# Permeable-base transistor: saddle-point barrier and amplification factor

## Statement

A metal grid of period $p$ lies in the plane $x=0$ of an n-type device, between an emitter plane at $x=-d_E$ and a collector plane at $x=d_C$. The wires run along the third axis and are centred at $y=np$ with integer $n$.

**Thin wires, no space charge.** For wires of radius $r<p/6$ the amplification factor is

$$\mu=\frac{2\pi d_C}{p\,\Lambda},\qquad \Lambda=-\ln\!\left(2\sin\frac{\pi r}{p}\right)>0 .$$

The mean emitter field vanishes at the gate voltage $V_{G0}=V_{bi}-V_C/\mu$. Below it, electrons meet a saddle-point barrier

$$E_b=q\left[\,|S|\,d_E-K\,H(w)\right],\qquad H(w)=-w\ln w-(1-w)\ln(1-w),$$

where, with $U=V_G-V_{bi}$,

$$S=\frac{\mu U+V_C}{D},\quad D=d_E+d_C+\mu d_E,\quad K=\frac{S d_E-U}{\Lambda},\quad w=\frac{|S|\,p}{2\pi K}.$$

**Thick fingers, doped channel.** For openings of width $2d$ and donor density $N$, the pinch-off voltage tends to

$$V_T=V_{bi}-\frac{qNd^2}{2\varepsilon}$$

as the finger thickness grows relative to $d$.

## Premises and conventions

1. $q>0$ is the elementary charge, $\phi$ the electrostatic potential, and $-q\phi$ the conduction-band edge. The emitter is at $\phi=0$ and the collector at $\phi=V_C\ge 0$. The metal surface is at $\phi=V_G-V_{bi}$, where $V_{bi}$ is the built-in voltage.
2. The permittivity $\varepsilon$ is isotropic and uniform. Fixed charge other than ionised donors is absent.
3. For thin wires the region between the electrodes has no space charge, $r\ll p$, and $e^{-2\pi d_E/p}$ and $e^{-2\pi d_C/p}$ are much smaller than 1.
4. For thick fingers the channel between them is fully depleted, and the potentials at its two ends stay bounded as the fingers are made thicker.

## Proof for thin wires

**Mapping.** Let $z=x+iy$ and $\zeta=e^{2\pi z/p}$. This map sends every wire centre to $\zeta=1$. The function $\ln|1-\zeta|$ is the real part of an analytic function away from the wires, so it obeys Laplace's equation there. Take

$$\phi=S(x+d_E)+K\ln|1-\zeta| .$$

**Emitter.** Here $|\zeta|=e^{-2\pi d_E/p}\ll1$, the logarithm tends to zero, and $\phi=0$ as required. The constant $S$ is the mean potential slope at the emitter.

**Collector.** Here $|\zeta|\gg1$ and $\ln|1-\zeta|\to 2\pi d_C/p$, so

$$V_C=S(d_E+d_C)+\frac{2\pi d_C}{p}K .$$

On either plane, at distance $d_j$ from the grid, the neglected term is at most $-K\ln(1-e^{-2\pi d_j/p})$ in magnitude.

**Wire.** At $z=\pm ir$, $|1-e^{\pm 2\pi i r/p}|=2\sin(\pi r/p)$. Setting the potential there equal to $U$ gives

$$U=S d_E-K\Lambda .$$

On the whole circle $|z|=r$, expansion gives $\ln|1-\zeta|=\ln(2\pi r/p)+\pi x/p+O(r^2/p^2)$. The potential therefore departs from $U$ by $(S+\pi K/p)x+K\,O(r^2/p^2)$, which vanishes as $r/p\to0$ at fixed $Sp/K$.

**Amplification factor.** Inserting $K=(Sd_E-U)/\Lambda$ in the collector condition gives

$$V_C=S(d_E+d_C)+\mu(Sd_E-U),\qquad \mu=\frac{2\pi d_C}{p\Lambda}.$$

Hence $\mu=-(\partial V_C/\partial V_G)_S$. Solving for $S$ yields the stated $S=(\mu U+V_C)/D$, which is zero at $V_G=V_{bi}-V_C/\mu$.

**Existence of the saddle.** Let $S<0$. Since $V_C\ge0$, this requires $U<0$. Substituting $S$ in $K$ gives

$$K=\frac{d_EV_C-(d_E+d_C)U}{D\Lambda}>0 .$$

The collector condition also gives $S+2\pi K/p=(V_C-Sd_E)/d_C>0$. Therefore $0<w<1$.

On the midline $y=p/2$ of an opening, $\zeta=-e^{2\pi x/p}$ and

$$\phi=S(x+d_E)+K\ln\!\left(1+e^{2\pi x/p}\right),\qquad
\frac{\partial\phi}{\partial x}=S+\frac{2\pi K}{p}\,\frac{e^{2\pi x/p}}{1+e^{2\pi x/p}} .$$

The slope vanishes where the last fraction equals $w$, that is at

$$x_s=\frac{p}{2\pi}\ln\frac{w}{1-w}.$$

The barrier formula applies while $-d_E<x_s<d_C$. At this point $\partial^2\phi/\partial x^2=K(2\pi/p)^2w(1-w)>0$. Laplace's equation makes $\partial^2\phi/\partial y^2$ equally large and negative, and mirror symmetry about the midline removes $\partial\phi/\partial y$ and the mixed derivative. The point is a saddle.

**Why the saddle is the barrier.** Every path from emitter to collector crosses the plane $x=x_s$. On that plane $|1-\zeta|$ is largest at mid-opening, so $-q\phi$ is lowest there. Along the midline $\phi$ is convex, so $-q\phi$ nowhere exceeds its saddle value. The saddle thus gives the lowest energy at which an electron can pass classically.

**Barrier height.** With $S=-2\pi Kw/p$ and $1+e^{2\pi x_s/p}=1/(1-w)$,

$$\phi_s=Sd_E+K\left[-w\ln\frac{w}{1-w}-\ln(1-w)\right]=Sd_E+K\,H(w).$$

Since $S=-|S|$, $E_b=-q\phi_s$ is the stated barrier.

**Control of the barrier.** Because $\partial\phi/\partial x=0$ at the saddle, its displacement does not contribute to first order:

$$d\phi_s=(d_E+x_s)\,dS+G\,dK,\qquad G=-\ln(1-w)>0 .$$

Differentiating $S$ and $K$ with respect to $V_G$ and $V_C$ gives the ratio of gate to collector control,

$$\mu_b=\frac{\partial\phi_s/\partial V_G}{\partial\phi_s/\partial V_C}
=\frac{\mu(d_E+x_s)-(d_E+d_C)G/\Lambda}{d_E+x_s+d_E\,G/\Lambda}<\mu .$$

The inequality follows from $G>0$: it lowers the numerator and raises the denominator. Thus $\mu$ describes control at fixed emitter field, and $\mu_b$ control at fixed barrier height.

## Proof for thick fingers

Let $\eta$ be the distance from the midline of an opening. Far from both channel ends $\phi$ depends on $\eta$ alone, and Poisson's equation reads $d^2\phi/d\eta^2=-qN/\varepsilon$. With $\phi(\pm d)=V_G-V_{bi}$,

$$\phi(\eta)=V_G-V_{bi}+\frac{qN}{2\varepsilon}(d^2-\eta^2).$$

Pinch-off is the gate voltage at which the midline potential equals the emitter potential, $\phi(0)=0$. This gives $V_T$, and for $V_G<V_T$ the barrier is $-q\phi(0)=q(V_T-V_G)$.

The channel ends add a solution of Laplace's equation that vanishes at $\eta=\pm d$. Its slowest-decaying even part varies as $\cos(k\eta)\,e^{\pm kx}$ with $k=\pi/(2d)$. For finger thickness $t$ and positive end amplitudes $a_E$ and $a_C$, the midline contribution at depth $s$ is

$$a_Ee^{-ks}+a_Ce^{-k(t-s)}\ \ge\ 2\sqrt{a_Ea_C}\;e^{-kt/2}.$$

Equality holds at $s=t/2+\ln(a_E/a_C)/(2k)$, which lies inside the channel for large $t$. The higher even harmonics decay faster. The end contribution at the barrier therefore vanishes as $t/d\to\infty$, and with it the influence of the collector.

## Numerical illustration: GaN with a buried metal grid

**Thin-wire grid.** The model device is undoped GaN with assumed dimensions $p$ = 200 nm, $r$ = 10 nm, $d_E$ = 200 nm and $d_C$ = 300 nm, and an assumed built-in voltage of 0.9 V. The bias is $V_G$ = −0.5 V and $V_C$ = 5 V.

| Quantity | Value |
|---|---|
| $\Lambda$ | 1.16 |
| $\mu$ | 8.11 |
| $V_{G0}$ | 0.284 V |
| $S$ | −2.99 V/µm |
| $K$ | 0.689 V |
| $w$ | 0.138 |
| $x_s$ | −58.2 nm |
| $E_b$ | 0.322 eV |
| $\mu_b$ | 6.49 |

The saddle lies on the emitter side of the grid. The neglected term on the electrode planes is at most 1.3 mV. At the collector-side and emitter-side points of the wire circle, $(\pm r,0)$, the potential departs from $U$ by 0.084 V and −0.073 V.

The plot below shows the conduction-band edge $-q\phi$ along the midline of an opening, from the emitter to just past the grid, for three gate voltages at $V_C$ = 5 V and the same dimensions. The maximum of each curve is the saddle-point barrier $E_b$. As the gate becomes more negative, the barrier rises and its maximum moves towards the grid.

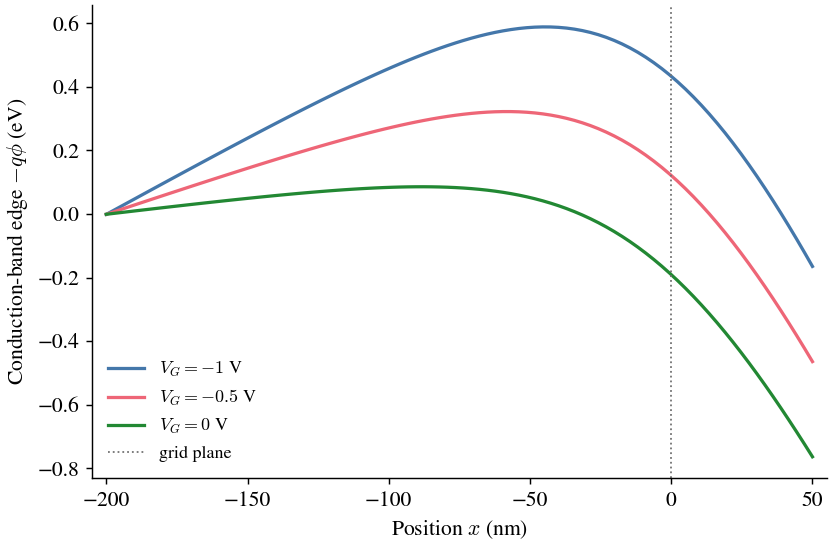

**Thick-finger grid.** Now let the GaN channel have an assumed donor density of 10¹⁷ cm⁻³ and an assumed half-opening $d$ = 80 nm, with the same $V_{bi}$ and $V_G$. The permittivity is taken as isotropic, with the compiled static value along the c axis, 10.4 (Ioffe Institute, 300 K). In the thick-finger limit

$$V_{bi}-V_T=\frac{qNd^2}{2\varepsilon}$$

equals 0.557 V. The pinch-off voltage is $V_T$ = 0.343 V, and the barrier at the stated gate bias is 0.843 eV.